\section*{Separating self-limited and continuous growth with three doses}

An atomic layer deposition cycle consists of a precursor dose, a purge, a co-reactant step and a second purge. I call the thickness added by one cycle the gain, and I vary the duration $t_d$ of the precursor dose with everything else fixed. I treat the repeating state, in which each cycle starts from the same surface. My aim is to split the gain into a part that stops when the surface sites are used up and a part that goes on for as long as precursor is supplied, using the gains at three dose durations.

\subsection*{Problem 1. The gain of one cycle}

I adopt four premises.
\begin{enumerate}
\item During the dose the precursor at the surface is an ideal gas at constant, uniform pressure $p$ and temperature $T$; outside the dose it is absent. A molecule has mass $m$ and carries one silicon atom.
\item The surface has $n_s$ equivalent sites per unit area, all free when the dose begins. With a fraction $\theta$ of them occupied, an impinging molecule binds to a site and blocks it with probability $\alpha(1-\theta)$, where $\alpha>0$.
\item In a second channel an impinging molecule deposits its silicon atom with probability $\beta\ge0$, without changing $\theta$. Both $\alpha$ and $\beta$ are independent of $\theta$ and $p$, and $\alpha+\beta\le1$.
\item The rest of the cycle removes no silicon, turns each deposited atom into a film volume $\Omega$ and restores the $n_s$ free sites.
\end{enumerate}
Find the gain as a function of $t_d$.

\paragraph{Solution.}
The kinetic theory of the ideal gas gives the number of impacts per unit area and time,
\begin{equation}
J=\frac{p}{\sqrt{2\pi m k_B T}}, \label{eq:flux}
\end{equation}
with $k_B$ the Boltzmann constant. The second premise gives the site balance and, with $\theta(0)=0$, its solution:
\begin{equation}
n_s\frac{d\theta}{dt_d}=\alpha J(1-\theta),\qquad \theta=1-e^{-\alpha J t_d/n_s}.
\end{equation}
Per unit area the first channel has then deposited $n_s\theta$ atoms and the second $\beta Jt_d$. I multiply their sum by $\Omega$ to get a thickness:
\begin{equation}
g(t_d)=G\left(1-e^{-t_d/\tau}\right)+rt_d, \label{eq:gain}
\end{equation}
\begin{equation}
G=n_s\Omega,\qquad \tau=\frac{n_s}{\alpha J},\qquad r=\beta J\Omega. \label{eq:micro}
\end{equation}
Here $G$ is the self-limited gain at full coverage, $\tau$ is the saturation time and $r$ is the continuous growth rate. These are my three unknowns.

\subsection*{Problem 2. Increments at equal dose steps}

I choose a dose interval $t>0$ and measure, in separate runs, the gains $g_n=g(nt)$ for $n=1,2,3$. Since $g_0=g(0)=0$, the increments $d_n=g_n-g_{n-1}$ are
\begin{equation}
d_1=g_1,\qquad d_2=g_2-g_1,\qquad d_3=g_3-g_2. \label{eq:incr}
\end{equation}
Find how each channel enters the increments, and the error I make if I take the slope between the last two readings for $r$.

\paragraph{Solution.}
I abbreviate
\begin{equation}
y=\frac{t}{\tau},\qquad x=e^{-y},\qquad c=rt.
\end{equation}
Thus $x$, which lies between $0$ and $1$, is the fraction of free sites that survives one interval, and $c$ is the continuous gain per interval. Equation~\eqref{eq:gain} becomes $g_n=G(1-x^n)+nc$, and subtracting neighbours gives
\begin{equation}
d_n=Ax^{n-1}+c,\qquad A=G(1-x). \label{eq:dn}
\end{equation}
The self-limited channel contributes a geometric sequence and the continuous channel a constant. The slope between the last two readings is
\begin{equation}
\frac{d_3}{t}=r+\frac{Gx^2(1-x)}{t}. \label{eq:slope}
\end{equation}
It exceeds $r$, and it is positive even for $\beta=0$. A gain that still rises between $2t$ and $3t$ therefore does not by itself establish a continuous channel. I have to remove the geometric term first.

\subsection*{Problem 3. Solving for the three unknowns}

Express $rt$, $\tau$ and $G$ through $d_1$, $d_2$ and $d_3$.

\paragraph{Solution.}
By Eq.~\eqref{eq:dn} the numbers $d_1-c$, $d_2-c$ and $d_3-c$ are $A$, $Ax$ and $Ax^2$. The square of the middle one equals the product of the outer two:
\begin{equation}
(d_1-c)(d_3-c)=(d_2-c)^2. \label{eq:geo}
\end{equation}
On expanding, $c^2$ cancels and I am left with an equation linear in $c$,
\begin{equation}
c\,(d_1+d_3-2d_2)=d_1d_3-d_2^2. \label{eq:linear}
\end{equation}
To see whether I may divide, I form the differences of the increments, from which $c$ drops out:
\begin{equation}
\begin{aligned}
u&=d_1-d_2=G(1-x)^2,\\
v&=d_2-d_3=Gx(1-x)^2,\\
D&=u-v=d_1+d_3-2d_2=G(1-x)^3.
\end{aligned} \label{eq:uvD}
\end{equation}
Since $G>0$ and $x<1$, the coefficient $D$ is positive. The continuous part per dose interval is therefore
\begin{equation}
\boxed{\;rt=\frac{d_1d_3-d_2^2}{d_1+d_3-2d_2}\;} \label{eq:main}
\end{equation}
The ratio $v/u$ isolates $x$, and the combination $u^3/D^2$ cancels all powers of $1-x$, so the other two unknowns follow as
\begin{equation}
x=\frac{v}{u},\qquad \tau=\frac{t}{\ln(u/v)},\qquad G=\frac{u^3}{D^2}. \label{eq:rest}
\end{equation}
None of $p$, $m$, $n_s$ and $\Omega$ is needed for this step. Multiplying out shows that $d_1D-u^2$ and $d_3D-v^2$ both equal $d_1d_3-d_2^2$, which gives me two further forms of the result:
\begin{equation}
c=d_1-\frac{u^2}{D}=d_3-\frac{v^2}{D}. \label{eq:forms}
\end{equation}
The second form is the last increment minus the geometric term of Eq.~\eqref{eq:slope}, for $v^2/D=Gx^2(1-x)$. It also shows that adding one constant to all three increments raises the extracted $c$ by that constant, because $u$, $v$ and $D$ stay the same.

\subsection*{Problem 4. Which readings the model can produce}

Find necessary and sufficient conditions on three increments for them to come from Eq.~\eqref{eq:gain} with $G>0$, finite $\tau>0$ and $r\ge0$.

\paragraph{Solution.}
If the increments come from the model, Eq.~\eqref{eq:dn} makes them positive and strictly decreasing, and Eq.~\eqref{eq:linear} gives $d_1d_3-d_2^2=cD\ge0$. The conditions
\begin{equation}
d_1>d_2>d_3>0,\qquad d_1d_3\ge d_2^2 \label{eq:admit}
\end{equation}
are thus necessary.

Now I suppose that they hold. Since $d_1\ne d_3$, the inequality of the arithmetic and geometric means gives $d_1+d_3>2\sqrt{d_1d_3}\ge2d_2$, so $D>0$ and $u>v>0$. Equations~\eqref{eq:main} and~\eqref{eq:rest} then return $c\ge0$, $0<x<1$ and $G>0$. It remains to check that these values reproduce the readings. With $1-x=D/u$, the model's first increment is $G(1-x)+c=u^2/D+c$, which is $d_1$ by Eq.~\eqref{eq:forms}. Its next two increments are lower by $G(1-x)^2=u$ and then by $Gx(1-x)^2=v$, so they are $d_2$ and $d_3$. The conditions are also sufficient, and Problem 3 shows that the solution is unique.

I draw two consequences. Within the model, purely self-limited growth is the case $d_1d_3=d_2^2$. And since any triple that satisfies Eq.~\eqref{eq:admit} is reproduced without residual, a check of the model beyond these inequalities needs a further reading.

\subsection*{Problem 5. Reading errors and the choice of interval}

Let the gains $g_n$ carry independent errors $\delta g_n$ of zero mean and standard deviation $\sigma$, with the dose durations free of error. Find the standard deviations of $c$, $G$ and $\tau$ to first order in the errors, and the interval that determines $\tau$ best.

\paragraph{Solution.}
I differentiate Eq.~\eqref{eq:geo}, insert $d_n-c=Ax^{n-1}$ and divide by $A$:
\begin{equation}
(1-x)^2\,\delta c=x^2\,\delta d_1-2x\,\delta d_2+\delta d_3.
\end{equation}
Neighbouring increments share a reading, so their errors are correlated. I return to the independent gains through Eq.~\eqref{eq:incr}:
\begin{equation}
\delta c=\frac{x(2+x)\,\delta g_1-(1+2x)\,\delta g_2+\delta g_3}{(1-x)^2}. \label{eq:dc}
\end{equation}
For the other two unknowns I write $u=2g_1-g_2$, $v=2g_2-g_1-g_3$ and $D=3g_1-3g_2+g_3$. Equation~\eqref{eq:rest} gives $\delta G/G=3\,\delta u/u-2\,\delta D/D$, $\delta x=(\delta v-x\,\delta u)/u$ and $\delta\tau/\tau=\delta x/(xy)$, hence
\begin{equation}
\delta G=\frac{-6x\,\delta g_1+3(1+x)\,\delta g_2-2\,\delta g_3}{(1-x)^3}, \label{eq:dG}
\end{equation}
\begin{equation}
\frac{\delta\tau}{\tau}=\frac{-(1+2x)\,\delta g_1+(2+x)\,\delta g_2-\delta g_3}{Gyx(1-x)^2}. \label{eq:dtau}
\end{equation}
The variances of independent terms add, so
\begin{equation}
\begin{aligned}
\sigma_c&=\sigma\,\frac{\sqrt{x^2(2+x)^2+(1+2x)^2+1}}{(1-x)^2},\\
\sigma_G&=\sigma\,\frac{\sqrt{36x^2+9(1+x)^2+4}}{(1-x)^3},\\
\frac{\sigma_\tau}{\tau}&=\frac{\sigma}{G}\,\Phi(y),\qquad
\Phi(y)=\frac{\sqrt{(1+2x)^2+(2+x)^2+1}}{yx(1-x)^2},
\end{aligned} \label{eq:sig}
\end{equation}
and $\sigma_r=\sigma_c/t$.

In the first two expressions the numerator grows with $x$ and the denominator falls, so a longer interval improves both $c$ and $G$. For $y\to0$ I find $\sigma_c\sim\sqrt{19}\,\sigma/y^2$, and for $y\to\infty$ it tends to $\sqrt2\,\sigma$, the error of a difference of two readings. The factor $\Phi$ diverges at both ends, as $\sqrt{19}/y^3$ for short intervals and as $\sqrt6\,e^y/y$ for long ones. Minimising it numerically between $y=1/2$ and $y=5$ gives $\Phi=13.1$ at $y=1.87$. To measure $\tau$ along with the other two unknowns, I therefore choose an interval of about two saturation times.

\subsection*{Problem 6. A second kind of site and a fourth dose}

Suppose that the second premise is changed so that a second population of sites adds $G'(1-e^{-t_d/\tau'})$ to the gain, with $G'>0$ and $\tau'\ne\tau$. What does Eq.~\eqref{eq:main} return, and what does a fourth reading $g_4=g(4t)$ reveal?

\paragraph{Solution.}
With $x'=e^{-t/\tau'}$ and $A'=G'(1-x')$ the increments are $d_n=Ax^{n-1}+A'{x'}^{n-1}+c$. By the shift property of Problem 3, I can evaluate Eq.~\eqref{eq:main} without the constant $c$ and add it afterwards. In the numerator the terms in $A^2$ and ${A'}^2$ cancel and the cross terms form a square, so the apparent continuous part is
\begin{equation}
c_{\mathrm{app}}=c+\frac{AA'(x-x')^2}{A(1-x)^2+A'(1-x')^2}. \label{eq:capp}
\end{equation}
The added term is positive. Two self-limited populations thus imitate a continuous channel, and the three-dose value is an upper bound on the true $c$ in this wider model.

For a single population, Eq.~\eqref{eq:dn} gives $d_3-d_4=Gx^2(1-x)^2=v^2/u$, where $d_4=g_4-g_3$. The residual
\begin{equation}
\rho=d_4-d_3+\frac{v^2}{u} \label{eq:rho}
\end{equation}
then vanishes. For two populations I put $B=A(1-x)$ and $B'=A'(1-x')$, so that $d_n-d_{n+1}=Bx^{n-1}+B'{x'}^{n-1}$. The same cancellation as before gives
\begin{equation}
\rho=-\frac{BB'(x-x')^2}{B+B'}<0.
\end{equation}
To judge a measured residual I need its error under the single-population model. Linearising Eq.~\eqref{eq:rho} gives
\begin{equation}
\delta\rho=-2x(1+x)\,\delta g_1+(1+4x+x^2)\,\delta g_2-2(1+x)\,\delta g_3+\delta g_4, \label{eq:drho}
\end{equation}
and $\sigma_\rho$ is $\sigma$ times the root of the sum of the four squared coefficients.

If I let $\tau'\to\infty$ at fixed $G'/\tau'$, the added gain tends to $(G'/\tau')\,t_d$ and $\rho$ tends to zero. A vanishing residual therefore leaves open sites that fill too slowly to show curvature over the doses used; Eq.~\eqref{eq:main} counts their growth as continuous. From here on I return to the four premises of Problem 1.

\subsection*{Problem 7. The window of acceptable doses}

I require a coverage of at least $1-\varepsilon$ and allow the continuous channel at most a share $f$ of the gain, with $\varepsilon$ and $f$ between $0$ and $1$. For $r>0$, find the dose durations that meet both demands, and the condition for such durations to exist.

\paragraph{Solution.}
I introduce the reduced dose $z=t_d/\tau$ and the ratio
\begin{equation}
\lambda=\frac{r\tau}{G}=\frac{c}{yG}=\frac{\beta}{\alpha}, \label{eq:lam}
\end{equation}
where the last equality follows from Eq.~\eqref{eq:micro}. The three readings thus give the ratio of the two reaction probabilities without any knowledge of the flux. The continuous share of the gain is
\begin{equation}
\varphi(z)=\frac{\lambda z}{1-e^{-z}+\lambda z}. \label{eq:share}
\end{equation}
The coverage demand reads $z\ge z_{\min}=\ln(1/\varepsilon)$. The demand $\varphi\le f$ rearranges to
\begin{equation}
\frac{z}{1-e^{-z}}\le\kappa,\qquad \kappa=\frac{f}{(1-f)\lambda}. \label{eq:kappa}
\end{equation}
The derivative of the left side has the numerator $1-(1+z)e^{-z}$, which is positive because $e^z>1+z$ for $z>0$. The left side thus rises from $1$ without bound, and the second demand is an upper limit on $z$. A window exists precisely when $z_{\min}$ satisfies Eq.~\eqref{eq:kappa}, that is, when
\begin{equation}
\lambda\le\lambda_*=\frac{f(1-\varepsilon)}{(1-f)\ln(1/\varepsilon)}. \label{eq:crit}
\end{equation}
In that case $\kappa>1$, and the upper edge solves $z=\kappa(1-e^{-z})$, or $(z-\kappa)e^{z-\kappa}=-\kappa e^{-\kappa}$. I solve this with the Lambert function, defined by $We^W$ being equal to its argument. Its lower real branch gives the spurious root $z=0$, and its principal branch $W_0$ gives the edge I want. The window is
\begin{equation}
\tau\ln\frac1\varepsilon\;\le\;t_d\;\le\;\tau\left[\kappa+W_0\!\left(-\kappa e^{-\kappa}\right)\right]. \label{eq:window}
\end{equation}
Since $\tau$ is proportional to $1/p$ and $\lambda$ does not contain $p$, doubling the pressure halves both edges. No change of pressure opens a window that Eq.~\eqref{eq:crit} has closed.

\subsection*{Problem 8. Aminosilane dosing for SiO$_2$ in a furnace}

I take a model furnace process in which an aminosilane with one silicon atom is dosed and an oxidant step converts the deposit to SiO$_2$. I assume a molecular mass of $130$ amu, a precursor pressure of $20$ Pa and a volume of $0.045$ nm$^3$ per SiO$_2$ unit. The dose interval is $t=8$ s. The table holds made-up gains per cycle at two temperatures $T_a$ and $T_b$, each with an assumed standard deviation $\sigma=0.001$ \AA. All results below belong to this model process.
\begin{center}
\begin{tabular}{lcccc}
\hline
Temperature (K) & $g_1$ (\AA) & $g_2$ (\AA) & $g_3$ (\AA) & $g_4$ (\AA)\\
\hline
$T_a=820$ & $0.822$ & $1.007$ & $1.064$ & $1.096$\\
$T_b=870$ & $0.985$ & $1.222$ & $1.358$ & $1.479$\\
\hline
\end{tabular}
\end{center}
Separate the two channels with the first three doses, check the separation with the fourth, and decide which channel accounts for the higher gain at $T_b$.

\paragraph{Solution.}
At $T_a$ the increments are $d_1=0.822$ \AA, $d_2=0.185$ \AA\ and $d_3=0.057$ \AA. They are positive and decreasing, and $d_1d_3=0.046854$ \AA$^2$ exceeds $d_2^2=0.034225$ \AA$^2$, so Eq.~\eqref{eq:admit} is satisfied. Dividing the difference of these two products by $D=0.509$ \AA\ gives $rt=0.0248$ \AA.

At $T_b$ the increments are $0.985$, $0.237$ and $0.136$ \AA. They also satisfy Eq.~\eqref{eq:admit}, and with $D=0.647$ \AA\ they give $rt=0.1202$ \AA.

I take $x$, $\tau$ and $G$ from Eq.~\eqref{eq:rest}, the standard deviations from Eq.~\eqref{eq:sig}, and the residual and its error from Eqs.~\eqref{eq:rho} and~\eqref{eq:drho}. The last four rows use the assumed $m$, $p$ and $\Omega$ in Eqs.~\eqref{eq:flux} and~\eqref{eq:micro}.
\begin{center}
\begin{tabular}{lcc}
\hline
 & $T_a$ & $T_b$\\
\hline
$rt$ (\AA) & $0.0248\pm0.0028$ & $0.1202\pm0.0022$\\
$r$ (\AA/s) & $0.00310\pm0.00035$ & $0.01503\pm0.00027$\\
$x$ & $0.201$ & $0.135$\\
$\tau$ (s) & $4.99\pm0.07$ & $4.00\pm0.05$\\
$G$ (\AA) & $0.998\pm0.008$ & $1.000\pm0.006$\\
$\rho$ (\AA) & $0.0007\pm0.0032$ & $-0.0014\pm0.0029$\\
$J$ (nm$^{-2}$\,s$^{-1}$) & $1.61 \times 10^{5}$ & $1.57 \times 10^{5}$\\
$n_s$ (nm$^{-2}$) & $2.22$ & $2.22$\\
$\alpha$ & $2.8 \times 10^{-6}$ & $3.5 \times 10^{-6}$\\
$\beta$ & $4.3 \times 10^{-8}$ & $2.1 \times 10^{-7}$\\
\hline
\end{tabular}
\end{center}
The interval corresponds to $y=1.60$ at $T_a$ and $y=2.00$ at $T_b$, on either side of the optimum of Problem 5. At both temperatures the residual is smaller than its standard deviation, so the fourth dose agrees with a single population of sites. At both, $rt$ lies more than five standard deviations above zero, so within the model a continuous channel is present.

Separating the two channels with the first three doses fixes the whole curve $g(t_d)$ of Eq.~\eqref{eq:gain}, which I plot at $T_a=820$ K and $T_b=870$ K with its self-limited part $G(1-e^{-t_d/\tau})$ and the readings at steps of $t=8$ s. Each full curve passes through its first three readings by construction, so only the fourth tests it. The two self-limited parts level off at almost the same height, while the gap $rt_d$ between each of them and its full curve widens much faster at $T_b$.

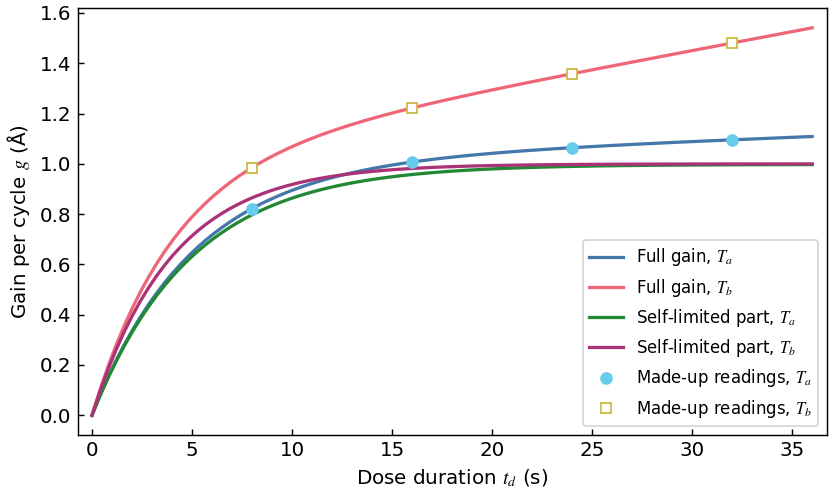

The two values of $G$ differ by less than the standard deviation of either, while $r$ rises by a factor of $4.8$. At the dose $3t$ the gain is higher at $T_b$ by $0.294$ \AA, and the continuous channel supplies $0.286$ \AA\ of that difference. Had I used the slope of Eq.~\eqref{eq:slope} for $r$, I would have overestimated it by a factor of $2.3$ at $T_a$ and $1.13$ at $T_b$, and found a rise by a factor of $2.4$ between the two temperatures.

\subsection*{Problem 9. The highest usable furnace temperature}

For the process of Problem 8, I set $\varepsilon=0.01$ and $f=0.1$. I assume that between $T_a$ and $T_b$ both $\alpha$ and $\beta$ follow Arrhenius laws with constant prefactors and activation energies $E_\alpha$ and $E_\beta$. Find the dose window at each temperature and the temperature at which it closes.

\paragraph{Solution.}
Equation~\eqref{eq:crit} gives $\lambda_*=0.0239$. For the error of $\lambda$, Eq.~\eqref{eq:lam} gives
\begin{equation}
\frac{\delta\lambda}{\lambda}=\frac{\delta c}{c}+\frac{\delta\tau}{\tau}-\frac{\delta G}{G}.
\end{equation}
The three terms come from the same readings, so I insert Eqs.~\eqref{eq:dc}, \eqref{eq:dG} and~\eqref{eq:dtau} and collect the coefficient of each $\delta g_n$ before squaring. I obtain $\lambda_a=0.0155\pm0.0017$ and $\lambda_b=0.0601\pm0.0008$.

At $T_a$ the ratio is below $\lambda_*$. With $\kappa=7.17$, Eq.~\eqref{eq:window} admits doses from $23$ s to $36$ s, and at the shortest of them the continuous share is $6.7$\,\%. At $T_b$ the ratio is above $\lambda_*$. The shortest dose that reaches the required coverage, $18$ s, already has a continuous share of $22$\,\%, and no dose meets both demands.

Between the two temperatures $\lambda=\beta/\alpha$ is proportional to $e^{-\Delta E/k_BT}$, with
\begin{equation}
\Delta E=E_\beta-E_\alpha=\frac{k_B\ln(\lambda_b/\lambda_a)}{1/T_a-1/T_b},
\end{equation}
which is $1.7$ eV for these readings. Since $\ln\lambda$ is linear in $1/T$, it reaches $\ln\lambda_*$ at the temperature $T_*$ given by
\begin{equation}
\frac1{T_*}=\frac{1-w}{T_a}+\frac{w}{T_b},\qquad w=\frac{\ln(\lambda_*/\lambda_a)}{\ln(\lambda_b/\lambda_a)}.
\end{equation}
Here $w=0.32$ lies between $0$ and $1$, so $T_*$ falls inside the range for which I assumed the Arrhenius laws. Differentiating with respect to the two measured ratios gives
\begin{equation}
\delta T_*=-\frac{k_BT_*^2}{\Delta E}\left[(1-w)\,\frac{\delta\lambda_a}{\lambda_a}+w\,\frac{\delta\lambda_b}{\lambda_b}\right].
\end{equation}
The two ratios come from independent readings, so their contributions add in quadrature, and I find $T_*=835\pm3$ K. Under the four premises of Problem 1 and the assumed Arrhenius laws, the model aminosilane process has an acceptable dose from $T_a$ up to $T_*$, and has none above $T_*$ up to $T_b$, whatever the precursor pressure.